\paragraph{Which average gives the bounds.}
Let $H$ be real and self-adjoint, with a normalisable ground state $\psi_0>0$ of energy $E_0$. Let the trial function $\psi>0$ lie in the domain of $H$, boundary conditions included, and define the local energy $E_L=H\psi/\psi$. Self-adjointness gives $\int\psi_0H\psi=E_0\int\psi_0\psi$, that is,
\begin{equation}
E_0=\int wE_L,\qquad w=\frac{\psi_0\psi}{\int\psi_0\psi}.
\label{eq:mean}
\end{equation}
The weight $w$ is positive and normalised, so Barta's bounds follow without knowledge of $\psi_0$ beyond its sign:
\begin{equation}
\inf E_L\le E_0\le\sup E_L.
\label{eq:barta}
\end{equation}
The Rayleigh quotient $E_R$ averages the same $E_L$ with weight proportional to $\psi^2$. With the variational principle, $E_0\le E_R\le\sup E_L$: the new information is the lower bound.

\paragraph{Two sites show the mechanism.}
On a lattice the integrals become sums. For $t>0$ and $\Delta\ge0$ take
\begin{equation}
H=\begin{pmatrix}0&-t\\-t&\Delta\end{pmatrix},\qquad
E_0=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+t^2}.
\end{equation}
The ground state is $(1,x_0)$ with $x_0=-E_0/t>0$, and $\Delta=E_0+t/x_0$. The trial $(1,x)$, $x>0$, has local energies $E_1=-tx$ and $E_2=\Delta-t/x$, so
\begin{equation}
E_1-E_0=-t(x-x_0),\qquad E_2-E_0=\frac{t(x-x_0)}{xx_0}.
\end{equation}
The deviations have opposite signs, which is \eqref{eq:barta}, and cancel with weights in the ratio $1:xx_0$, which is \eqref{eq:mean}. The bracket closes at $x=x_0$.

With assumed values $t=1$ eV and $\Delta=1.5$ eV, the trial $x=0.6$ gives $E_1=-0.600$ eV and $E_2=-0.167$ eV. The weights 0.769 and 0.231 return $E_0=-0.500$ eV, while $E_R=-0.485$ eV.

\paragraph{The ground state must be positive too.}
Reverse the sign of the off-diagonal elements. The energy $E_0<0$ is unchanged, but the ground state becomes $(1,-x_0)$. The same positive trial now has local energies $tx$ and $\Delta+t/x$, both above $E_0$, and the lower bound is lost.

\paragraph{Why Li$^+$ qualifies.}
In atomic units, for nonrelativistic electrons and a fixed point nucleus of charge $Z>1$,
\begin{equation}
H=-\tfrac12(\nabla_1^2+\nabla_2^2)-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1r,
\qquad r=|\mathbf r_1-\mathbf r_2|.
\end{equation}
A bound ground state exists by Zhislin's theorem. By the Perron--Frobenius theorem it is positive and nondegenerate, hence symmetric in the electron positions, and the Pauli principle admits it as a spin singlet.

\paragraph{What the cusps are needed for.}
Let two particles with reduced mass $\mu$ and charge product $q$ approach to a distance $\rho$, the third staying away. Suppose $\ln\psi$ equals $\gamma\rho$ plus a function with bounded first and second derivatives. Since $\nabla^2\rho=2/\rho$,
\begin{equation}
E_L=\frac{q-\gamma/\mu}{\rho}+\text{bounded terms}.
\end{equation}
For both bounds to be finite, Kato's condition $\gamma=\mu q$ must therefore hold: $\gamma=-Z$ at the nucleus and $\gamma=1/2$ between the electrons. One bound can survive a wrong cusp: $\psi=e^{-Z(r_1+r_2)}$ has $E_L=-Z^2+1/r$, which gives $E_0\ge-Z^2$ and an infinite supremum.

\paragraph{The Jastrow local energy.}
Both cusp conditions are met by
\begin{equation}
\psi=e^{-Z(r_1+r_2)+u(r)},\qquad u=\frac{r}{2(1+br)},\qquad b\ge0.
\end{equation}
Because $u\le(r_1+r_2)/2$, this function decays exponentially. Its second derivatives diverge at most as inverse distances and are square integrable, so it lies in the domain of $H$. Using $\nabla^2\psi/\psi=\nabla^2\ln\psi+|\nabla\ln\psi|^2$ gives
\begin{equation}
E_L=-Z^2+\frac{1-2u'}{r}-u''-u'^2+Zu'g,\qquad
g=(\hat{\mathbf r}_1-\hat{\mathbf r}_2)\cdot\frac{\mathbf r_1-\mathbf r_2}{r}.
\end{equation}
With $s=r_1+r_2$ and $\tau=r_1-r_2$, where $|\tau|\le r\le s$,
\begin{equation}
g=\frac{2s(r^2-\tau^2)}{r(s^2-\tau^2)}\ge0.
\end{equation}
As a projection of the difference of two unit vectors, $g\le2$. Both limits occur at every $r$: $g=0$ with the electrons on one ray from the nucleus, and $g=2$ with the nucleus between them. Put $y=1/(1+br)$, so that $0<y\le1$, $u'=y^2/2$ and $u''=-by^3$. Then
\begin{equation}
E_L=-Z^2+b(y+y^2+y^3)-\frac{y^4}{4}+\frac{Zgy^2}{2}.
\end{equation}

\paragraph{The extremes in closed form.}
At $g=2$ the derivative $\partial E_L/\partial y=b(1+2y+3y^2)+y(2Z-y^2)$ is positive, so the supremum lies at $y=1$. At $g=0$, the inequality $y+y^2+y^3\ge3y^4$ gives $E_L+Z^2\ge(3b-\tfrac14)y^4$, with equality at $y=1$ and as $y\to0$. Hence
\begin{equation}
-Z^2+\min\left(0,\,3b-\tfrac14\right)\le E_0\le-Z^2+Z+3b-\tfrac14.
\end{equation}
For Li$^+$, $Z=3$, the choice $b=0$ brackets $E_0$ between $-9.25$ and $-6.25$ hartree, and $b=1/12$ between $-9.00$ and $-6.00$ hartree. Unlike the two-site bracket, this one cannot close: its width is at least $Z$. The lower bound cannot exceed $-Z^2$, because for $b>0$ the local energy tends to that value as $r\to\infty$, and an infimum takes no account of how small $\psi$ is there.

A gap of $Z=3$ hartree separates the $g=0$ and $g=2$ curves as $r\to0$, for both values of $b$ in the plot of the Li$^+$ local energy against the electron separation; all other configurations lie between these curves. For $b=0$ they stay flat at $-9.25$ and $-6.25$ hartree. For $b=1/12$ they merge at large $r$, but at $-Z^2=-9.00$ hartree, while the upper one reaches $-6.00$ hartree as $r\to0$, so the bracket is shifted and no narrower.

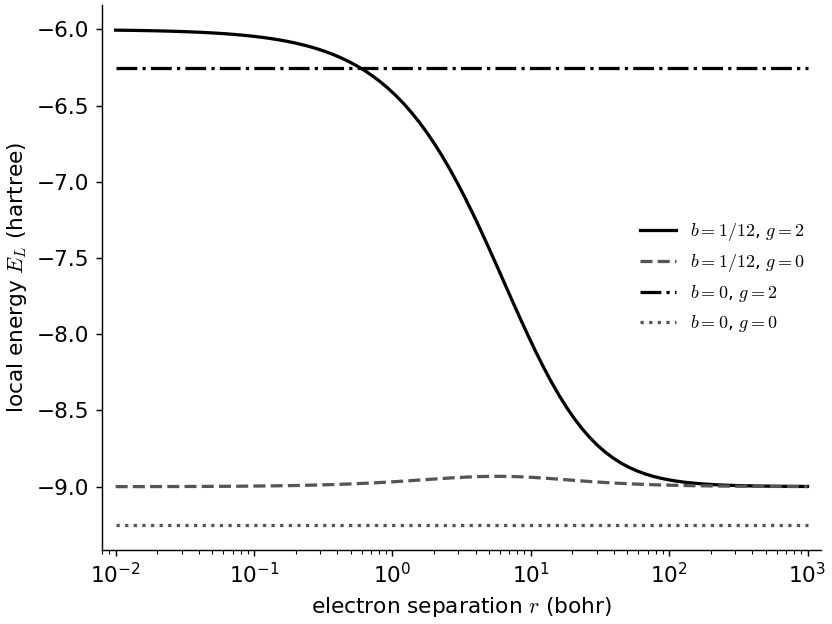

\paragraph{The average against the supremum.}
At $b=0$, $E_L=-Z^2-\tfrac14+Zg/2$. The volume element is proportional to $r(s^2-\tau^2)\,d\tau\,ds\,dr$. Integrating first over $\tau$, the average of $g$ with weight $\psi^2$ is
\begin{equation}
\langle g\rangle=
\frac{\int_0^\infty dr\int_r^\infty ds\,\tfrac43sr^3e^{r-2Zs}}
{\int_0^\infty dr\int_r^\infty ds\,r^2(s^2-r^2/3)e^{r-2Zs}}
=\frac{4Z(10Z-1)}{32Z^2-10Z+1}.
\end{equation}
For Li$^+$ this gives $E_R=-7.235$ hartree, below the supremum $-6.25$ hartree of the same trial. Combining it with the best Barta lower bound of the family,
\begin{equation}
-9.000\le E_0/\text{hartree}\le -7.234,
\end{equation}
where the upper limit has been rounded upwards.